Dear colleague,

Under the premises below, hydrogen raises the equilibrium density of ionised acceptors in an oxide and lowers its hole density at the growth temperature by one and the same factor. I derive that factor for a model of Mg-doped β-Ga₂O₃, express it through the water and oxygen pressures that you set, and then carry it over to the total Mg content.

## Premises and conventions

**P1. Equilibrium.** A homogeneous, electrically neutral region of the crystal is in equilibrium at temperature $T$ with reservoirs that fix the chemical potentials per atom $\mu_{\rm Ga}$, $\mu_{\rm O}$, $\mu_{\rm Mg}$ and $\mu_{\rm H}$.

**P2. Species.** The model contains five species: the ionised acceptor $\mathrm{A^-}$, which is Mg on a Ga site; the neutral acceptor $\mathrm{A^0}$; the interstitial proton $\mathrm{H^+}$; the neutral pair $\mathrm{AH}$ of an acceptor and a proton; and the hole. All Ga sites count as equivalent, and so do all proton sites. Square brackets denote numbers per volume, and $p$ is the hole density.

**P3. Dilution.** Each defect occupies a small fraction of its sites, and the holes are non-degenerate. Apart from the binding within a pair, the species do not interact.

**P4. Gas.** The atmosphere is an ideal gas with independently set partial pressures $P_{\rm O}$ of O₂ and $P_{\rm w}$ of H₂O. The free energies of the solids are taken as independent of these pressures.

**P5. Saturation.** The crystal coexists with a Mg-rich phase of fixed composition $\mathrm{MgO}\cdot\nu\,\mathrm{Ga_2O_3}$, where $\nu=0$ stands for MgO and $\nu=1$ for MgGa₂O₄. By solubility I mean the Mg content of the crystal in this coexistence.

The subscript d marks the dry reference state. It has no hydrogen, $\mu_{\rm H}\to-\infty$, and the same $T$, $\mu_{\rm Ga}$, $\mu_{\rm O}$ and $\mu_{\rm Mg}$ as the wet state with which it is compared. Boltzmann's constant is $k$, and the elementary charge is $e$.

Species $j$ has charge $q_je$, density $c_j$ and $N_j$ sites per volume. Its formation free energy $G_j$ is the cost of making one defect at a specified site, with atoms exchanged with the reservoirs and electrons exchanged with a level at the valence-band maximum. It includes vibrational, spin and orientational entropy, and excludes the entropy of distributing the defects over the sites. For the two charged defects,

$$G_{\rm A}=\Delta G_{\rm A}+\mu_{\rm Ga}-\mu_{\rm Mg},\qquad G_{\rm H}=\Delta G_{\rm H}-\mu_{\rm H}.\tag{1}$$

Here $\Delta G_{\rm A}$ is the change in free energy when a Ga atom is replaced by a Mg atom and one electron is brought in from the reference level. Likewise $\Delta G_{\rm H}$ is the change when a H atom is inserted and its electron is put at that level. The signs in (1) follow because the Ga atom is returned to its reservoir, whereas Mg and H are taken from theirs.

## Step 1. The equilibrium densities

There are $M!/[m!\,(M-m)!]$ ways to place $m$ identical defects on $M$ sites. With Stirling's formula and the site fraction $x=c_j/N_j$, one species therefore adds to the grand potential per volume the amount

$$\omega_j=c_jG_j+kTN_j\left[x\ln x+(1-x)\ln(1-x)\right].$$

By P3, $x\ll1$, so that $(1-x)\ln(1-x)$ becomes $-x$ to first order, and the contributions of the different species add:

$$\omega=\sum_j c_j\left[G_j+kT\left(\ln\frac{c_j}{N_j}-1\right)\right].\tag{2}$$

A non-degenerate hole gas has a free energy of the same form. Its $G_j$ is zero, because the reference level is the band edge, and its $N_j$ is the effective density of states $N_{\rm v}$ of the valence band.

Equilibrium is the minimum of (2) subject to neutrality, $\sum_jq_jc_j=0$. I impose this constraint with a Lagrange multiplier $E_{\rm F}$ and set the derivative of $\omega+E_{\rm F}\sum_jq_jc_j$ with respect to each $c_j$ to zero:

$$G_j+kT\ln\frac{c_j}{N_j}+q_jE_{\rm F}=0,\qquad c_j=N_j\exp\left(-\frac{G_j+q_jE_{\rm F}}{kT}\right).\tag{3}$$

The second derivatives of $\omega$ form a diagonal matrix with the positive entries $kT/c_j$, and the constraint is linear. The stationary point is therefore the unique minimum.

With $N_{\rm Ga}$ gallium sites and $N_{\rm H}$ proton sites per volume, (3) gives for the three charged species

$$[\mathrm{A^-}]=N_{\rm Ga}\,e^{-(G_{\rm A}-E_{\rm F})/kT},\qquad[\mathrm{H^+}]=N_{\rm H}\,e^{-(G_{\rm H}+E_{\rm F})/kT},\qquad p=N_{\rm v}\,e^{-E_{\rm F}/kT}.\tag{4}$$

The last of these identifies the multiplier as the Fermi level, measured upward from the valence-band maximum.

## Step 2. Two combinations free of the Fermi level

The acceptor and the hole have opposite charges, so $E_{\rm F}$ cancels from the product of their densities. The proton and the hole have equal charges, so it cancels from their ratio. I define

$$a\equiv[\mathrm{A^-}]\,p=N_{\rm Ga}N_{\rm v}\,e^{-G_{\rm A}/kT},\qquad h\equiv\frac{[\mathrm{H^+}]}{p}=\frac{N_{\rm H}}{N_{\rm v}}\,e^{-G_{\rm H}/kT}.\tag{5}$$

The quantity $a$ is a density squared, and $h$ is a pure number. By (1), $a$ contains $\mu_{\rm Mg}-\mu_{\rm Ga}$ but not $\mu_{\rm H}$, so it has the same value in the wet and the dry state. The ratio $h$ is proportional to $e^{\mu_{\rm H}/kT}$ and vanishes in the dry state.

## Step 3. Neutrality and the enhancement factor

The neutral species of P2 do not enter the charge balance, which reads

$$[\mathrm{A^-}]=[\mathrm{H^+}]+p.\tag{6}$$

Substituting $[\mathrm{A^-}]=a/p$ and $[\mathrm{H^+}]=hp$ from (5) turns this into $a/p=(1+h)\,p$, or $p^2=a/(1+h)$. The positive root gives $p$, and (5) then gives the other two densities:

$$\boxed{[\mathrm{A^-}]=\sqrt{a(1+h)},\qquad p=\sqrt{\frac{a}{1+h}}},\qquad[\mathrm{H^+}]=h\sqrt{\frac{a}{1+h}}.\tag{7}$$

Setting $h=0$ gives the dry state, $[\mathrm{A^-}]_{\rm d}=p_{\rm d}=\sqrt a$. Dividing one state by the other gives the central result:

$$\boxed{\frac{[\mathrm{A^-}]}{[\mathrm{A^-}]_{\rm d}}=\frac{p_{\rm d}}{p}=f,\qquad f\equiv\sqrt{1+h}.}\tag{8}$$

It rests on P1 to P3. From the expression for $p$ in (4), the Fermi level rises by

$$E_{\rm F}-E_{\rm F,d}=kT\ln f=\tfrac12kT\ln(1+h).\tag{9}$$

This shift lowers the cost $G_{\rm A}-E_{\rm F}$ of an ionised acceptor and raises the cost $E_{\rm F}$ of a hole by equal amounts, which is why one factor governs both densities.

Subtracting the dry charge balance from (6) gives

$$[\mathrm{H^+}]=\left([\mathrm{A^-}]-[\mathrm{A^-}]_{\rm d}\right)+\left(p_{\rm d}-p\right).$$

Each proton thus either compensates an additional acceptor or replaces a hole. By (7), protons compensate the fraction $h/(1+h)$ of the ionised acceptors, and holes compensate the remaining fraction $1/(1+h)$.

For $h\ll1$ the factor is $f\simeq1+h/2$. For $h\gg1$, (7) becomes $[\mathrm{A^-}]\simeq[\mathrm{H^+}]\simeq\sqrt{ah}$ and $p\simeq\sqrt{a/h}$. Since

$$ah=N_{\rm Ga}N_{\rm H}\,e^{-(G_{\rm A}+G_{\rm H})/kT}$$

does not contain $N_{\rm v}$, the acceptor density in this limit is set by the cost of dissolving an acceptor together with a proton.

## Step 4. The dependence on your gas pressures

Let $g_{\rm ox}$ and $g_{\rm s}$ be the free energies per formula unit of Ga₂O₃ and of the Mg-rich phase, and let $\mu_{\rm w}$ be the chemical potential of a water molecule. Equilibrium with the host, with the phase of P5 and with the vapour requires

$$2\mu_{\rm Ga}+3\mu_{\rm O}=g_{\rm ox},\qquad\mu_{\rm Mg}+\mu_{\rm O}+\nu g_{\rm ox}=g_{\rm s},\qquad2\mu_{\rm H}+\mu_{\rm O}=\mu_{\rm w}.$$

Solving for the combinations that occur in (1) gives

$$\mu_{\rm Ga}-\mu_{\rm Mg}=\left(\nu+\tfrac12\right)g_{\rm ox}-g_{\rm s}-\tfrac12\mu_{\rm O},\qquad\mu_{\rm H}=\tfrac12\left(\mu_{\rm w}-\mu_{\rm O}\right).\tag{10}$$

A superscript $\circ$ denotes the value at temperature $T$ when both partial pressures equal a reference pressure $P^\circ$. By P4, and because an O₂ molecule holds two atoms,

$$\mu_{\rm O}=\mu_{\rm O}^\circ+\tfrac12kT\ln\frac{P_{\rm O}}{P^\circ},\qquad\mu_{\rm w}=\mu_{\rm w}^\circ+kT\ln\frac{P_{\rm w}}{P^\circ}.$$

Inserting these in (10), and the result in (1), gives

$$G_{\rm A}=G_{\rm A}^\circ-\tfrac14kT\ln\frac{P_{\rm O}}{P^\circ},\qquad G_{\rm H}=G_{\rm H}^\circ-\tfrac12kT\ln\frac{P_{\rm w}}{P^\circ}+\tfrac14kT\ln\frac{P_{\rm O}}{P^\circ}.$$

The definitions (5) then become

$$a=a^\circ\left(\frac{P_{\rm O}}{P^\circ}\right)^{1/4},\qquad h=h^\circ\left(\frac{P_{\rm w}}{P^\circ}\right)^{1/2}\left(\frac{P_{\rm O}}{P^\circ}\right)^{-1/4}.\tag{11}$$

The choice of the Mg-rich phase affects $a^\circ$, but neither the exponents nor $h$. Changing $P_{\rm w}$ at fixed $T$ and $P_{\rm O}$ leaves $\mu_{\rm O}$, $\mu_{\rm Ga}$ and $\mu_{\rm Mg}$ unchanged, so this is how you realise the comparison in (8). Along that path $h=(P_{\rm w}/P^*)^{1/2}$, where

$$P^*=\frac{P^\circ}{(h^\circ)^2}\left(\frac{P_{\rm O}}{P^\circ}\right)^{1/2}\tag{12}$$

is the water pressure at which protons and holes are equally numerous. A run represents the dry state when $P_{\rm w}\ll P^*$.

To obtain the slopes on logarithmic axes, write (7) as $\ln[\mathrm{A^-}]=\tfrac12\ln a+\tfrac12\ln(1+h)$ and $\ln p=\tfrac12\ln a-\tfrac12\ln(1+h)$. With $d\ln(1+h)=[h/(1+h)]\,d\ln h$ and the exponents in (11),

$$\frac{\partial\ln[\mathrm{A^-}]}{\partial\ln P_{\rm w}}=-\frac{\partial\ln p}{\partial\ln P_{\rm w}}=\frac{h}{4(1+h)},$$

$$\frac{\partial\ln[\mathrm{A^-}]}{\partial\ln P_{\rm O}}=\frac{1}{8(1+h)},\qquad\frac{\partial\ln p}{\partial\ln P_{\rm O}}=\frac{1+2h}{8(1+h)}.\tag{13}$$

In the dry state both densities therefore vary as $P_{\rm O}^{1/8}$. For $h\gg1$ the ionised acceptors vary as $P_{\rm w}^{1/4}$ and lose their dependence on oxygen pressure, while the holes vary as $(P_{\rm O}/P_{\rm w})^{1/4}$.

## Step 5. The total Mg content

The solubility counts Mg in all its forms, $S=[\mathrm{A^-}]+[\mathrm{A^0}]+[\mathrm{AH}]$. I define the ionisation free energy $E_{\rm A}$ by writing the formation free energy of $\mathrm{A^0}$ as $G_{\rm A}-E_{\rm A}$. I define the binding free energy $E_{\rm b}$ by writing that of the pair as $G_{\rm A}+G_{\rm H}-E_{\rm b}$. Both are differences between states with the same atoms, so the chemical potentials cancel from them.

Each neutral species has $N_{\rm Ga}$ sites per volume and $q_j=0$. Equations (3) and (5) then give

$$[\mathrm{A^0}]=\frac aK,\quad K=N_{\rm v}\,e^{-E_{\rm A}/kT};\qquad[\mathrm{AH}]=\frac{ah}{K_{\rm P}},\quad K_{\rm P}=N_{\rm H}\,e^{-E_{\rm b}/kT}.\tag{14}$$

Hydrogen leaves the density of neutral acceptors unchanged, and the density of pairs is proportional to $h$. Adding the three forms and dividing by the dry value $S_{\rm d}=\sqrt a+a/K$ gives

$$S=f\sqrt a+\frac aK+\frac{ah}{K_{\rm P}},\qquad\frac{S}{S_{\rm d}}=\frac{f+r+sh}{1+r},\tag{15}$$

with $r=\sqrt a/K$ and $s=\sqrt a/K_{\rm P}$. For $h>0$ we have $f>1$, so hydrogen raises the total solubility. To compare this rise with $f$, use $h=(f-1)(f+1)$:

$$\frac{S}{S_{\rm d}}-f=\frac{(f-1)\left[s(f+1)-r\right]}{1+r}.\tag{16}$$

The total Mg content rises by less than $f$ when $(f+1)K<K_{\rm P}$, and by more than $f$ when the inequality is reversed. The ratio approaches $f$ when $r\ll1$ and $sf\ll1$, that is, when the ionised form dominates in both states. If you determine total Mg, (15) is therefore the expression to compare with.

## Step 6. Relaxing the premises

**Conduction electrons.** Add non-degenerate electrons to P2. Their density is $n_{\rm i}^2/p$ by the law of mass action, where $n_{\rm i}$ is the intrinsic density. Neutrality becomes $(a+n_{\rm i}^2)/p=(1+h)\,p$, so that $p=\sqrt{(a+n_{\rm i}^2)/(1+h)}$. The numerator is the same in the wet and the dry state, and $[\mathrm{A^-}]=a/p$ still holds. Equation (8) is therefore unchanged.

**A native double donor.** Add instead a hydrogen-free defect of charge $+2e$, such as a doubly ionised oxygen vacancy. By (3) its density is $vp^2$, with a coefficient $v$ that depends on neither $E_{\rm F}$ nor $\mu_{\rm H}$. The charge balance, multiplied by $p$, reads in the two states

$$a=(1+h)\,p^2+2vp^3=p_{\rm d}^2+2vp_{\rm d}^3.$$

The middle expression increases with both $p$ and $h$, so $p<p_{\rm d}$ for $h>0$. It follows that $(1+h)p^2=p_{\rm d}^2+2v(p_{\rm d}^3-p^3)>p_{\rm d}^2$. Together with $[\mathrm{A^-}]\,p=a$ this gives

$$1<\frac{[\mathrm{A^-}]}{[\mathrm{A^-}]_{\rm d}}=\frac{p_{\rm d}}{p}<\sqrt{1+h}.\tag{17}$$

The acceptors still rise and the holes still fall by a common factor, but $\sqrt{1+h}$ is now an upper bound on it.

**Coulomb interaction.** Return to the species of P2, and let their charges interact in an isotropic medium of static dielectric constant $\varepsilon$. Define the Bjerrum length $\ell$ and the inverse screening length $\kappa$, in SI units, by

$$\ell=\frac{e^2}{4\pi\varepsilon\varepsilon_0kT},\qquad\kappa^2=4\pi\ell\left([\mathrm{A^-}]+[\mathrm{H^+}]+p\right)=8\pi\ell\,[\mathrm{A^-}],$$

where the last form uses (6). For $\kappa\ell\ll1$, the Debye–Hückel limiting law adds $kT\ln\gamma$ to the free energy of each singly charged particle, with $\ln\gamma=-\kappa\ell/2$. Each density in (4) is then divided by $\gamma$, so that $[\mathrm{A^-}]\,p=a/\gamma^2$ while $[\mathrm{H^+}]/p=h$ as before. Repeating Step 3 multiplies all three densities in (7) by $1/\gamma$. To first order in $\kappa\ell$,

$$\frac{[\mathrm{A^-}]}{[\mathrm{A^-}]_{\rm d}}=f(1+\delta),\qquad\frac{p_{\rm d}}{p}=f(1-\delta),\qquad\delta=\tfrac12(\kappa-\kappa_{\rm d})\,\ell,\tag{18}$$

where $\kappa$ and $\kappa_{\rm d}$ are evaluated with the densities (7). The equality of the two factors thus rests on the absence of interactions in P3, and $\delta$ measures the departure from it.

## Step 7. Removing the hydrogen after growth

Take again the non-interacting model. Suppose that you remove all hydrogen at the same temperature, while the Mg content stays frozen at $S$ and no new defects form. The pairs then disappear, and the two charge states of the acceptor remain in equilibrium with the new hole density $p'$.

Neutrality gives $[\mathrm{A^-}]=p'$. The relation $[\mathrm{A^-}]\,p'/[\mathrm{A^0}]=K$, which follows from (5) and (14), contains no atomic chemical potential and so still applies. Hence

$$S=p'+\frac{p'^2}{K},\qquad p'=\frac K2\left(\sqrt{1+\frac{4S}{K}}-1\right).\tag{19}$$

The dry-grown crystal obeys the same equation with $S_{\rm d}$ and $p_{\rm d}$. Since $p'$ increases with $S$, and $S>S_{\rm d}$, the wet-grown crystal ends with more holes than the dry-grown one. Its product $[\mathrm{A^-}]\,p'=p'^2$ then exceeds $a$. By (1) and (5) this product is proportional to $e^{\mu_{\rm Mg}/kT}$ at fixed $\mu_{\rm Ga}$, so the crystal is supersaturated: its Mg chemical potential lies $kT\ln(p'^2/a)$ above the saturation value.

## Numerical illustration

Take growth of Mg-saturated β-Ga₂O₃ at 1300 K, with an oxygen pressure of 20 kPa, a water pressure of 2 kPa and a reference pressure of 100 kPa. The following parameters are assumed values at that temperature, so the results belong to the model and not to the material.

| Assumed parameter | Value |
|---|---|
| Gallium sites $N_{\rm Ga}$ | 4 × 10²² cm⁻³ |
| Proton sites $N_{\rm H}$ | 6 × 10²² cm⁻³ |
| Effective density of states $N_{\rm v}$ | 10²⁰ cm⁻³ |
| Acceptor formation free energy $G_{\rm A}^\circ$ | 2.7 eV |
| Proton formation free energy $G_{\rm H}^\circ$ | −0.2 eV |
| Ionisation free energy $E_{\rm A}$ | 1.0 eV |
| Pair binding free energy $E_{\rm b}$ | 0.8 eV |

Equations (5) and (11) give $a$ = 9.12 × 10³¹ cm⁻⁶ and $h$ = 756, and (12) puts the crossover at $P^*$ = 0.00350 Pa. The enhancement factor is $f$ = 27.5. Equation (14) gives $K$ = 1.33 × 10¹⁶ cm⁻³ and $K_{\rm P}$ = 4.75 × 10¹⁹ cm⁻³. The two states follow from (4), (7), (14) and (15).

| Quantity | Dry | With water vapour |
|---|---|---|
| $[\mathrm{A^-}]$ (cm⁻³) | 9.55 × 10¹⁵ | 2.63 × 10¹⁷ |
| $p$ (cm⁻³) | 9.55 × 10¹⁵ | 3.47 × 10¹⁴ |
| $[\mathrm{H^+}]$ (cm⁻³) | 0 | 2.63 × 10¹⁷ |
| $[\mathrm{A^0}]$ (cm⁻³) | 6.87 × 10¹⁵ | 6.87 × 10¹⁵ |
| $[\mathrm{AH}]$ (cm⁻³) | 0 | 1.45 × 10¹⁵ |
| $S$ (cm⁻³) | 1.64 × 10¹⁶ | 2.71 × 10¹⁷ |
| $E_{\rm F}$ (eV) | 1.04 | 1.41 |

The largest ratio $c_j/N_j$ in this table is $p_{\rm d}/N_{\rm v}$ = 9.6 × 10⁻⁵, in keeping with the dilution required by P3. For the Coulomb correction I take $\varepsilon$ = 10.2, the compiled room-temperature static value along $a^*$ (Gopalan 2020), and assume that it serves as an isotropic constant at the growth temperature. Then $\kappa\ell$ = 0.11 in the wet state, and (18) moves the two factors in opposite directions by $\delta$ = 4.7 %.

In the non-interacting model, the water vapour raises the Fermi level by 0.371 eV, multiplies the ionised Mg density by 27.5 and divides the growth-time hole density by 27.5. Because $(f+1)K<K_{\rm P}$, the total Mg content rises by the smaller factor 16.5. If you then remove the hydrogen at the same temperature with the Mg frozen in place, the Mg chemical potential lies 0.387 eV above saturation, and (19) gives $p'$ = 5.37 × 10¹⁶ cm⁻³, which is 5.63 times the hole density of the dry-grown crystal.

The densities of total Mg, ionised acceptors, protons and holes during growth are plotted below against the water pressure, for the non-interacting model at 1300 K and an oxygen pressure of 20 kPa. Well below $P^*$ = 0.00350 Pa, holes compensate the acceptors and both stay near the dry value $\sqrt a$; well above it, protons take over, so that $[\mathrm{A^-}]$ rises as $P_{\rm w}^{1/4}$ while $p$ falls as $P_{\rm w}^{-1/4}$. The total $S$ rises by a smaller factor than $[\mathrm{A^-}]$ over this range, because it includes the neutral acceptors, whose density hydrogen leaves unchanged.

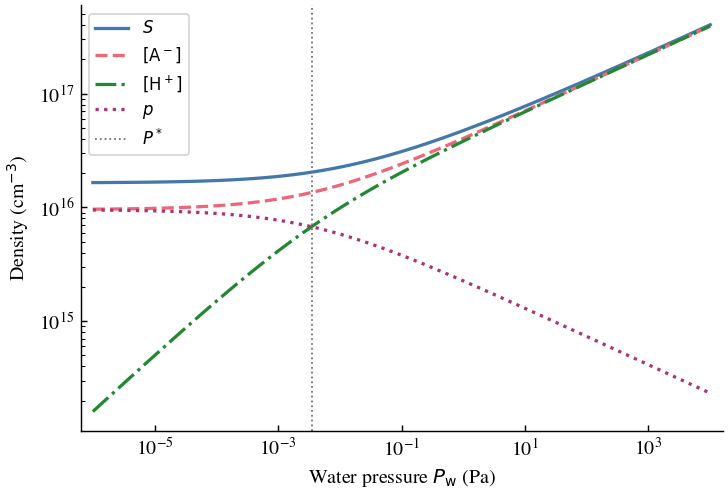

